\textbf{Question.} I am modelling $N$ parallel signal wires and their return conductor, embedded in SiCOH. I take the metal as perfectly conducting and the dielectric as lossless. If the far end is closed by the matched termination matrix, does the far-end noise on a quiet wire vanish even when the wires are strongly coupled? What does this require of the drivers? And how much noise appears when a SiCN cap of higher permittivity is laid over the wires?

\textbf{Answer.} In a uniform dielectric the matched far end receives a delayed copy of the near-end voltages, wire by wire, whatever the coupling strength. The far-end noise on a quiet wire therefore vanishes exactly when its near-end voltage is zero. A matched far end does not secure this alone; the drivers must do so too. A cap can split the mode velocities, and then noise appears even with ideal drivers.

\textbf{1. Premises and conventions}

The wires $1,\dots,N$ run along $z$ inside an enclosing return conductor $0$. The cross-section does not change with $z$. All conductors are perfect, and the dielectric fills a connected cross-section with uniform, real, constant $\mu$ and $\varepsilon$. The fields are transverse (TEM), and everything is at rest before the drivers switch.

Voltages $V_i$ are measured from conductor $0$, and currents $I_i$ are positive along $+z$. Charge $q_i$ and magnetic flux $\psi_i$, linked between conductor $0$ and wire $i$, are taken per unit length. The Maxwell capacitance matrix $C$ and the external inductance matrix $L$ are defined by
\begin{equation}
q=CV,\qquad \psi=LI .
\end{equation}
The off-diagonal elements of $C$ carry their own sign; they are minus the mutual capacitances. The identity matrix is $\mathbf 1$.

\textbf{2. One set of functions describes both fields}

Since $B_z=0$, the transverse electric field has no circulation, so $\mathbf E=-\nabla_t\phi$. Since $\mathbf B$ has no divergence and no flux enters a perfect conductor, $\mathbf B=\nabla_t A\times\hat{\mathbf z}$. Gauss's law, and Ampère's law with $E_z=0$, give
\begin{equation}
\nabla_t^2\phi=0,\qquad \nabla_t^2A=0 .
\end{equation}
Tangential $\mathbf E$ and normal $\mathbf B$ vanish at the metal, so $\phi$ and $A$ are both constant on each conductor's boundary. Set both to zero on conductor $0$. On wire $i$ their values are then $V_i$ and $\psi_i$.

Let $u_i$ be the harmonic function that equals 1 on wire $i$ and 0 on every other conductor. Uniqueness of the Dirichlet problem gives
\begin{equation}
\phi=\sum_i V_i(z,t)\,u_i(x,y),\qquad A=\sum_i\psi_i(z,t)\,u_i(x,y).
\end{equation}

The transverse parts of Faraday's and Ampère's laws are
\begin{equation}
\hat{\mathbf z}\times\partial_z\mathbf E=-\partial_t\mathbf B,\qquad
\hat{\mathbf z}\times\partial_z\mathbf B=\mu\varepsilon\,\partial_t\mathbf E .
\end{equation}
Inserting the potentials turns them into
\begin{equation}
\nabla_t(\partial_z\phi+\partial_tA)=0,\qquad
\nabla_t(\partial_zA+\mu\varepsilon\,\partial_t\phi)=0 .
\end{equation}
Each bracket is constant over the connected cross-section and zero on conductor $0$, hence zero throughout. Evaluated on the wires, this reads
\begin{equation}
\partial_zV=-\partial_t\psi,\qquad \partial_z\psi=-\mu\varepsilon\,\partial_tV .
\label{eq:pair}
\end{equation}

\textbf{3. The matrix identity}

Let $\mathbf n$ point from the metal into the dielectric. Gauss's law on wire $i$ gives
\begin{equation}
q_i=-\varepsilon\oint_i\partial_n\phi\,dl=\sum_jC_{ij}V_j,\qquad
C_{ij}=-\varepsilon\oint_i\partial_nu_j\,dl .
\end{equation}
For Ampère's law, the anticlockwise tangent is $\hat{\mathbf z}\times\mathbf n$, and $\mathbf B\cdot(\hat{\mathbf z}\times\mathbf n)=-\partial_nA$. Therefore
\begin{equation}
I_i=-\frac1\mu\oint_i\partial_nA\,dl=\frac{1}{\mu\varepsilon}\sum_jC_{ij}\psi_j .
\label{eq:current}
\end{equation}
The same boundary integrals appear in both laws.

To invert this relation, apply Green's first identity to $u_i$ and $u_j$:
\begin{equation}
C_{ij}=\varepsilon\int\nabla_tu_i\cdot\nabla_tu_j\,dx\,dy .
\end{equation}
So $C$ is symmetric, and $V^{T}CV=\varepsilon\int|\nabla_t\phi|^2dx\,dy$ is positive unless $V=0$. Thus $C$ is invertible. Equation (\ref{eq:current}) becomes $\psi=\mu\varepsilon\,C^{-1}I$, and comparison with $\psi=LI$ gives
\begin{equation}
L=\mu\varepsilon\,C^{-1},\qquad LC=CL=\mu\varepsilon\,\mathbf 1 .
\label{eq:identity}
\end{equation}
No step assumed weak coupling or a particular number of wires.

\textbf{4. One velocity and the matched far end}

With (\ref{eq:identity}), the pair (\ref{eq:pair}) takes the form of the telegrapher equations
\begin{equation}
\partial_zV=-L\,\partial_tI,\qquad \partial_zI=-C\,\partial_tV .
\label{eq:telegraph}
\end{equation}
Eliminating $I$ gives $\partial_z^2V=LC\,\partial_t^2V=\mu\varepsilon\,\partial_t^2V$. Every component, and hence every mode, travels at $v=1/\sqrt{\mu\varepsilon}$. With vectors $f$ and $g$ for the two directions,
\begin{equation}
V=f(t-z/v)+g(t+z/v),\qquad I=Z_c^{-1}\left[f(t-z/v)-g(t+z/v)\right],
\end{equation}
where
\begin{equation}
Z_c=vL=\frac1v\,C^{-1}.
\end{equation}
The initial rest state excludes an added static current.

Close the far end $z=\ell$ with a resistor network that enforces $V(\ell,t)=Z_cI(\ell,t)$. Substitution gives $f+g=f-g$ there, so $g=0$. What remains is
\begin{equation}
V(\ell,t)=V(0,t-\ell/v).
\label{eq:copy}
\end{equation}
This holds for each wire separately. A quiet wire has zero far-end voltage at all times if and only if its near-end voltage is zero at all times.

\textbf{5. What the drivers must do}

Let the drivers have open-circuit voltages $V_s$ and a symmetric, positive semidefinite resistance matrix $Z_s$, so that $V(0,t)=V_s-Z_sI(0,t)$. Because $I(0,t)=Z_c^{-1}V(0,t)$,
\begin{equation}
V(0,t)=\left(\mathbf 1+Z_sZ_c^{-1}\right)^{-1}V_s(t)=Z_c(Z_c+Z_s)^{-1}V_s(t).
\end{equation}
The inverse exists because $Z_c+Z_s$ is positive definite. Far-end crosstalk vanishes for every choice of $V_s$ exactly when this transfer matrix is diagonal, that is, when
\begin{equation}
Z_s=DZ_c\quad\mbox{with } D \mbox{ diagonal}.
\end{equation}
Two cases meet the condition:
\begin{itemize}
\item $D=0$: ideal voltage drivers, with the quiet wire held at the return potential. Then $V(0,t)=V_s(t)$.
\item $D=\mathbf 1$: the matched matrix at the near end too. Then $V(0,t)=V_s(t)/2$.
\end{itemize}
Separate driver resistors $r_i>0$ do not meet it when the wires are coupled: $Z_sZ_c^{-1}$ then has the off-diagonal elements $v\,r_iC_{ij}$, which are nonzero wherever $C_{ij}\neq0$.

\textbf{6. A cap on a symmetric pair}

Now put a SiCN cap over two equal wires in SiCOH. Let $\kappa$ be the relative permittivity of SiCOH, and take $\mu=\mu_0$ in both dielectrics. As a quasi-static model, keep (\ref{eq:telegraph}) with the static matrices of the capped cross-section. The cap leaves the magnetic problem unchanged, so
\begin{equation}
L=\frac{\kappa}{c^2}\,C_0^{-1},\qquad
C_0=\begin{pmatrix}C_g+C_m&-C_m\\-C_m&C_g+C_m\end{pmatrix},
\end{equation}
where $C_0$ belongs to uniform SiCOH, $C_g$ is the capacitance of one wire to the return, and $C_m$ is the mutual capacitance. Let the cap raise these two to $C_g+\delta_g$ and $C_m+\delta_m$.

By symmetry, $(1,1)^T$ and $(1,-1)^T$ are eigenvectors of both $L$ and the new $C$. The corresponding eigenvalues of $LC$ are $\kappa_e/c^2$ and $\kappa_o/c^2$, with
\begin{equation}
\kappa_e=\kappa\left(1+\frac{\delta_g}{C_g}\right),\qquad
\kappa_o=\kappa\left(1+\frac{\delta_g+2\delta_m}{C_g+2C_m}\right).
\end{equation}
The delays are $\tau_{e,o}=\ell\sqrt{\kappa_{e,o}}/c$. They coincide exactly when $\delta_g/C_g=\delta_m/C_m$, so a cap that raises both capacitances by the same fraction creates no velocity difference.

Match the far end to the capped pair, so that neither mode is reflected. Drive wire 1 with $V_{\rm in}(t)$ from an ideal source, and hold wire 2 at zero at the near end. Both modes start with amplitude $V_{\rm in}/2$ and enter wire 2 with opposite signs:
\begin{equation}
V_2(\ell,t)=\tfrac12\left[V_{\rm in}(t-\tau_e)-V_{\rm in}(t-\tau_o)\right].
\label{eq:noise}
\end{equation}

Let $V_{\rm in}$ rise linearly from 0 to $V_0$ in a time $t_r$, and let $0<\Delta\tau=\tau_o-\tau_e\le t_r$. The bracket in (\ref{eq:noise}) is the integral of the input slope over a window of length $\Delta\tau$. It is largest when the window lies wholly within the ramp, which gives
\begin{equation}
V_{2,\max}=\frac{V_0\,\Delta\tau}{2t_r}.
\label{eq:peak}
\end{equation}

\textbf{7. Numerical illustration}

Take a model pair of length $\ell=$ 2~mm and spacing $s=$ 400~nm under a cap of thickness $t_c=$ 50~nm. The input rises by $V_0=$ 1~V in $t_r=$ 5~ps. The assumed relative permittivities are $\kappa=$ 3.0 for SiCOH and $\kappa_c=$ 5.0 for SiCN. The capacitances in uniform SiCOH are $C_g=\varepsilon_0\kappa g_g$ and $C_m=\varepsilon_0\kappa g_m$, with assumed geometry factors $g_g=$ 3.0 and $g_m=$ 2.0.

For the cap, assume a uniform horizontal field across a strip of height $t_c$ and width $s$, and no change in the capacitance to the return:
\begin{equation}
\delta_m=\varepsilon_0(\kappa_c-\kappa)\frac{t_c}{s},\qquad \delta_g=0 .
\end{equation}
The modal permittivities become
\begin{equation}
\kappa_e=\kappa,\qquad
\kappa_o=\kappa+\frac{2(\kappa_c-\kappa)\,t_c/s}{g_g+2g_m}.
\end{equation}
Here $\kappa_o=$ 3.071. The delays are $\tau_e=$ 11.55~ps and $\tau_o=$ 11.69~ps, so $\Delta\tau=$ 0.137~ps. This is shorter than the rise time, as (\ref{eq:peak}) requires.

The matched far end can be built from three resistors: $R_g$ from each wire to the return, and $R_m$ between the wires. The even mode drives no current through $R_m$, while the odd mode puts twice the wire voltage across it. The modal admittances are therefore $Y_e=1/R_g$ and $Y_o=1/R_g+2/R_m$. Matching them to the square roots of capacitance over inductance gives
\begin{equation}
Y_e=g_g\sqrt{\frac{\varepsilon_0\kappa_e}{\mu_0}},\qquad
Y_o=(g_g+2g_m)\sqrt{\frac{\varepsilon_0\kappa_o}{\mu_0}},
\end{equation}
hence $R_g=$ 72.5~$\Omega$ and $R_m=2/(Y_o-Y_e)=$ 107~$\Omega$.

With this termination, the peak far-end noise from (\ref{eq:peak}) is
\begin{equation}
V_{2,\max}=\mbox{13.7~mV},
\end{equation}
or 1.37\,\% of the input step. It is positive for a rising input because the even mode arrives first. Setting $\kappa_c=\kappa$ in the same model makes $\Delta\tau=0$, and the far-end noise vanishes although $C_m$ remains nonzero.

Equation (\ref{eq:peak}), applied to this model pair, is plotted against the cap permittivity $\kappa_c$ for cap thicknesses of 25, 50 and 100~nm, with $\ell=$ 2~mm, $s=$ 400~nm, $V_0=$ 1~V, $t_r=$ 5~ps, $\kappa=$ 3.0, $g_g=$ 3.0 and $g_m=$ 2.0 held fixed. All three curves start from zero at $\kappa_c=\kappa$ and rise with $\kappa_c$, more steeply for a thicker cap.

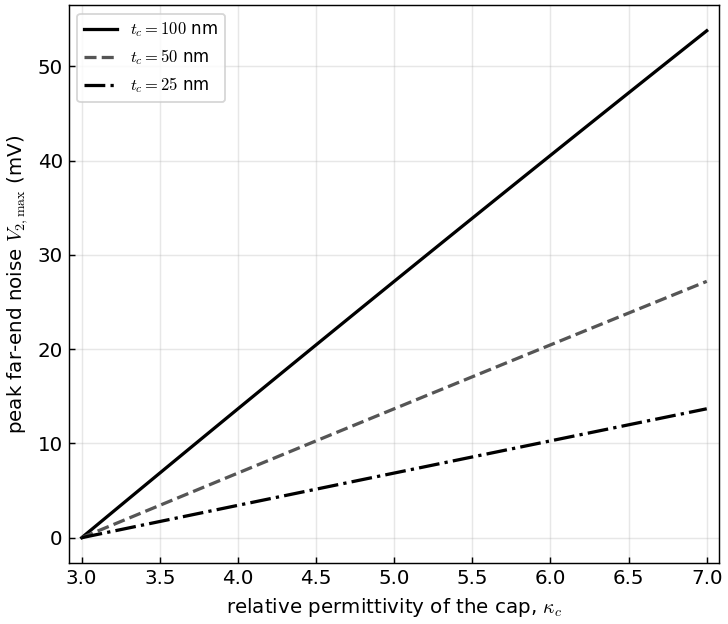

